# Holstein absorption: the Allen formula and its optical inversion

A photon absorbed by a clean metal at $T=0$ can create an electron-hole pair and a phonon together. This page derives the resulting scattering rate, inverts it for the transport spectral function $\alpha^2_{tr}F(\Omega)$, and finds how a superconducting gap moves the onset.

## Premises and conventions

- $\hbar=1$ in the formulas, SI electrodynamics, time dependence $e^{-i\omega t}$, $\omega>0$, $T=0$.
- The band is isotropic and parabolic, with mass $m$, density $n$, Fermi wavevector $k_F$, energy $\xi_k$ measured from the Fermi level, and $\omega_p^2=ne^2/(\epsilon_0m)$.
- There are no impurities. The coupling is treated to lowest order:

$$H_{ep}=\sum_{kq\sigma}g_q\,c^\dagger_{k+q,\sigma}c_{k\sigma}(b_q+b^\dagger_{-q}).$$

- Averages of $|g_q|^2q^2$ over electron states within $\omega$ of the Fermi level take their Fermi-surface values.
- In the superconducting state, $H_0$ contains BCS pairing with a constant real gap $\Delta_0$, held fixed in the field. The phonons and $g_q$ are unchanged.

The scattering rate is defined by

$$\frac1{\tau(\omega)}=\epsilon_0\omega_p^2\,\mathrm{Re}\frac1{\sigma(\omega)}.$$

In Gaussian units the prefactor is $\omega_p^2/4\pi$, with the Gaussian plasma frequency.

With $N_0$ the density of states per spin of the whole volume $V$, and the $k$ sum taken for one spin,

$$\alpha^2_{tr}F(\Omega)=\frac1{N_0}\sum_{kq}|g_q|^2\frac{q^2}{2k_F^2}\,\delta(\xi_k)\,\delta(\xi_{k+q})\,\delta(\Omega-\Omega_q).$$

On the Fermi surface $q^2/2k_F^2=1-\cos\theta$, where $\theta$ is the scattering angle.

## Step 1: absorption from the golden rule

A uniform field of amplitude $F_0$ has a vector potential of amplitude $F_0/\omega$ and couples through $-J_xA_x$. The golden rule gives the absorbed power

$$P=\omega\cdot2\pi\sum_f\frac{F_0^2}{4\omega^2}|\langle f|J_x|0\rangle|^2\,\delta(\omega_{f0}-\omega).$$

Equating this to $\tfrac12\sigma_1F_0^2V$, with $\sigma_1=\mathrm{Re}\,\sigma$, yields

$$\sigma_1=\frac{\pi}{V\omega}\sum_f|\langle f|J_x|0\rangle|^2\,\delta(\omega_{f0}-\omega).$$

The current $J_x=-(e/m)\sum k_x c^\dagger_{k\sigma}c_{k\sigma}$ commutes with the normal-state $H_0$. Taking the matrix element of $[J_x,H]=[J_x,H_{ep}]$ between eigenstates of $H$ therefore gives

$$\langle f|J_x|0\rangle=-\frac1\omega\langle f|[J_x,H_{ep}]|0\rangle .$$

The commutator is already of first order in $g_q$, so at leading order the states and energies on the right are those of $H_0$. Since $[J_x,c^\dagger_{k+q,\sigma}c_{k\sigma}]=-(e/m)q_x\,c^\dagger_{k+q,\sigma}c_{k\sigma}$, each term in the commutator carries the momentum transfer $q_x$.

## Step 2: the normal-state formula

Each final state contains one hole, one electron and one phonon. Different $(k,q,\sigma)$ give orthogonal states, so their probabilities add. With $f_k$ the occupation at $T=0$,

$$\sigma_1=\frac{\pi e^2}{Vm^2\omega^3}\,2\sum_{kq}q_x^2|g_q|^2f_k(1-f_{k+q})\,\delta(\xi_{k+q}-\xi_k+\Omega_q-\omega).$$

Isotropy replaces $q_x^2$ by $q^2/3$. The definition of $\alpha^2_{tr}F$ then turns the sum over $k$ and $q$ into

$$\frac{2k_F^2N_0}{3}\int d\Omega\,\alpha^2_{tr}F(\Omega)\int_{-\infty}^0d\xi\int_0^\infty d\xi'\,\delta(\xi'-\xi-\nu),\qquad \nu=\omega-\Omega .$$

The double energy integral equals $\nu$ for $\nu>0$ and zero otherwise. With $N_0/V=mk_F/2\pi^2$ and $n=k_F^3/3\pi^2$,

$$\sigma_1=\epsilon_0\omega_p^2\,\frac{2\pi}{\omega^3}\int_0^\omega(\omega-\Omega)\,\alpha^2_{tr}F(\Omega)\,d\Omega .$$

Without phonon coupling, $\sigma=i\epsilon_0\omega_p^2/\omega$. Expanding $1/\sigma$ about this value gives $\mathrm{Re}(1/\sigma)=\omega^2\sigma_1/(\epsilon_0\omega_p^2)^2$ at leading order. Hence

$$\boxed{\frac1{\tau(\omega)}=\frac{2\pi}\omega\int_0^\omega(\omega-\Omega)\,\alpha^2_{tr}F(\Omega)\,d\Omega}$$

## Step 3: optical inversion

Multiply by $\omega$ and differentiate. The boundary term vanishes because the factor $\omega-\Omega$ is zero at $\Omega=\omega$:

$$\frac{d}{d\omega}\frac{\omega}{\tau}=2\pi\int_0^\omega\alpha^2_{tr}F(\Omega)\,d\Omega .$$

A second derivative gives, where $\alpha^2_{tr}F$ is continuous,

$$\boxed{\alpha^2_{tr}F(\omega)=\frac1{2\pi}\frac{d^2}{d\omega^2}\left[\frac{\omega}{\tau(\omega)}\right]}$$

This inverts the lowest-order formula, so it applies to normal-state data under the same premises.

## Step 4: the superconducting state

The pairing term creates or removes electrons in pairs $(k\uparrow,-k\downarrow)$ of zero total momentum. It commutes with $J_x$, so Step 1 and the leading $\sigma=i\epsilon_0\omega_p^2/\omega$ remain valid.

Let $k'=k+q$, $E_k=\sqrt{\xi_k^2+\Delta_0^2}$, $u_k^2=\tfrac12(1+\xi_k/E_k)$ and $v_k^2=1-u_k^2$, with $u_k,v_k\ge0$. The terms $c^\dagger_{k'\uparrow}c_{k\uparrow}$ and $c^\dagger_{-k\downarrow}c_{-k'\downarrow}$ have the same $q$ and create the same two quasiparticles. Their amplitudes add to $u_{k'}v_k+u_kv_{k'}$, and

$$(u_{k'}v_k+u_kv_{k'})^2=\frac12\left(1-\frac{\xi_k\xi_{k'}}{E_kE_{k'}}+\frac{\Delta_0^2}{E_kE_{k'}}\right).$$

This replaces the normal-state factor $2f_k(1-f_{k'})$, and the energy condition becomes $E_k+E_{k'}+\Omega_q=\omega$. The term odd in $\xi_k$ integrates to zero. The four sign choices of $(\xi_k,\xi_{k'})$ contribute equally, and $d\xi=E\,dE/\sqrt{E^2-\Delta_0^2}$ for $\xi>0$. The energy integral $\nu$ of Step 2 is therefore replaced by

$$S(\nu)=\int_{\Delta_0}^{\nu-\Delta_0}\frac{E(\nu-E)+\Delta_0^2}{\sqrt{E^2-\Delta_0^2}\sqrt{(\nu-E)^2-\Delta_0^2}}\,dE,\qquad\nu>2\Delta_0 .$$

For $\nu<2\Delta_0$ no pair can be created and $S=0$.

To evaluate $S$, set $E=\nu/2+x$, $a=\nu/2+\Delta_0$ and $b=\nu/2-\Delta_0$:

$$S=\int_{-b}^{b}\frac{(a^2+b^2)/2-x^2}{\sqrt{(a^2-x^2)(b^2-x^2)}}\,dx .$$

Substitute $x=b\sin t$ and let $k=b/a$ now denote an elliptic modulus. The numerator equals $a^2(1-k^2\sin^2t)-(a^2-b^2)/2$, so

$$S=a\left[2\mathcal E(k)-(1-k^2)\mathcal K(k)\right],$$

where $\mathcal K$ and $\mathcal E$ are the complete elliptic integrals of the first and second kind. Landen's transformation equates the bracket to $(1+k)\,\mathcal E\!\left(2\sqrt k/(1+k)\right)$. Because $a+b=\nu$ and $4ab=\nu^2-4\Delta_0^2$,

$$S(\nu)=\nu\,\mathcal E\!\left(\sqrt{1-4\Delta_0^2/\nu^2}\right).$$

For $\omega>2\Delta_0$ the rate is

$$\boxed{\frac1{\tau_s(\omega)}=\frac{2\pi}{\omega}\int_0^{\omega-2\Delta_0}S(\omega-\Omega)\,\alpha^2_{tr}F(\Omega)\,d\Omega}$$

and it vanishes below $2\Delta_0$. A phonon of frequency $\Omega$ contributes from $\omega=2\Delta_0+\Omega$ upward. For $\Delta_0\to0$, $\mathcal E(1)=1$ restores the normal-state result.

At threshold $S(2\Delta_0)=\pi\Delta_0$, so the first derivative is

$$\frac{d}{d\omega}\frac{\omega}{\tau_s}=2\pi\left[\pi\Delta_0\,\alpha^2_{tr}F(\omega-2\Delta_0)+\int_0^{\omega-2\Delta_0}S'(\omega-\Omega)\,\alpha^2_{tr}F(\Omega)\,d\Omega\right].$$

It contains a copy of the spectrum displaced by $2\Delta_0$. The inversion of Step 3 therefore belongs to $1/\tau$ and not to $1/\tau_s$.

## Step 5: from the rate to the reflectance

Consider normal incidence from a transparent window of real index $n_w$ onto a thick metal with local response, and let $\omega<\omega_p$. Conduction electrons alone supply the metal's polarization, so $\epsilon=1+i\sigma/(\epsilon_0\omega)$. With $\kappa=\sqrt{\omega_p^2/\omega^2-1}$, the index $N=\sqrt\epsilon$ has, at leading order,

$$\mathrm{Im}\,N=\kappa,\qquad\mathrm{Re}\,N=\frac{\omega_p^2}{2\kappa\omega^3\tau}.$$

Fresnel's formula gives $1-R=4n_w\,\mathrm{Re}N/|n_w+N|^2$, hence

$$1-R=\frac{B(\omega)}{\tau(\omega)},\qquad B(\omega)=\frac{2n_w\omega_p^2}{\omega^3\kappa(\kappa^2+n_w^2)} .$$

The same relation holds with $\tau_s$.

## Numerical illustration: a large-gap hydride model

For infrared reflectance in the setting of H$_3$S, take a model hydride metal. All its material parameters are assumed, so the results belong to the model and not to H$_3$S. The assumed values are a gap $\Delta_0$ of 30 meV, a plasma energy $\hbar\omega_p$ of 10 eV and a window index $n_w$ of 2.4. The assumed spectrum lies between $\Omega_1$ at 80 meV and $\Omega_2$ at 160 meV:

$$\alpha^2_{tr}F(\Omega)=\frac{4h_F(\Omega-\Omega_1)(\Omega_2-\Omega)}{L^2},\qquad L=\Omega_2-\Omega_1,$$

with an assumed peak height $h_F$ of 0.15. For $\Omega_1\le\omega\le\Omega_2$ the Allen formula integrates to

$$\frac\omega\tau=\frac{2\pi h_F}{3L^2}(\omega-\Omega_1)^3\left[2L-(\omega-\Omega_1)\right].$$

The normal-state onset is at 80 meV. The superconducting onset $2\Delta_0+\Omega_1$ is at 140 meV.

| Photon energy (meV) | Normal $\hbar/\tau$ (meV) | Normal $1-R$ | Superconducting $1-R$ |
|---|---|---|---|
| 110 | 1.57 | 7.51453 × 10⁻⁴ | 0 |
| 120 | 3.14 | 0.00150704 | 0 |
| 130 | 5.19 | 0.00249034 | 0 |
| 160 | 12.6 | 0.00602529 | 0.00235016 |

The first three photon energies lie between the two onsets: the normal metal absorbs there, while the superconductor has $R=1$ at this order. At 160 meV both absorb, the superconductor less. There $1/(\omega\tau)$ in the normal state is 0.0785.

The plot below shows $1-R$ in both states against photon energy, for the model spectrum with $\Delta_0$ fixed at 30 meV, $\hbar\omega_p$ at 10 eV and $n_w$ at 2.4. The gap delays the onset of absorption by $2\Delta_0$, but the superconducting curve then rises more steeply and crosses the normal one between 160 and 220 meV. Beyond the crossing the superconductor absorbs more, because $S(\nu)$ exceeds $\nu$ wherever a pair can be created.

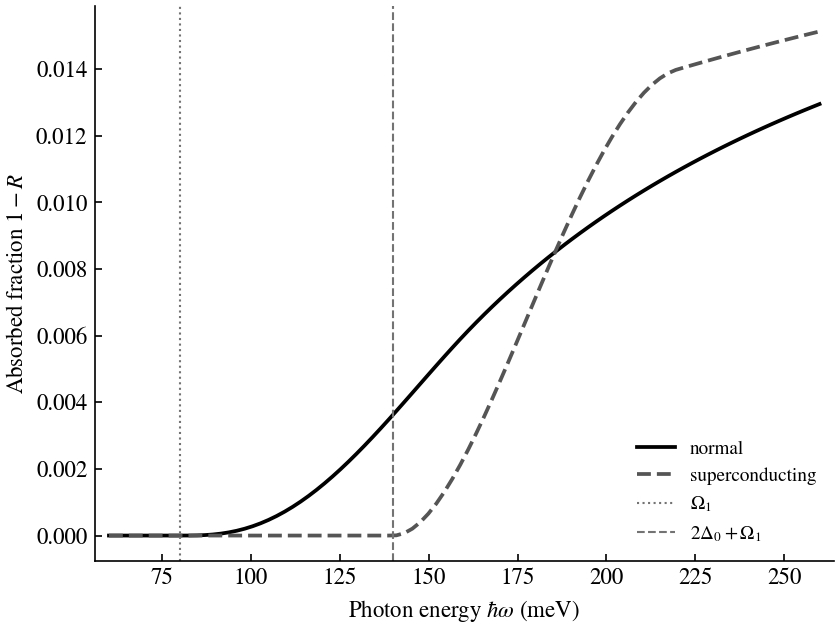

To invert the three normal-state reflectances between the onsets, form $Y(\omega)=\omega(1-R)/B(\omega)=\omega/\tau$ and replace the second derivative by a second difference of step $s$:

$$\alpha^2_{est}(\omega)=\frac{Y(\omega+s)-2Y(\omega)+Y(\omega-s)}{2\pi s^2}.$$

With $s$ equal to 10 meV and $\omega$ at 120 meV, this estimate is 0.1484, and the model spectrum there is 0.15. Since $Y$ is a quartic polynomial in this range, the finite step adds $(s^2/12)\,d^2(\alpha^2_{tr}F)/d\omega^2=-2h_Fs^2/(3L^2)$, which is −0.00156 and accounts for the difference.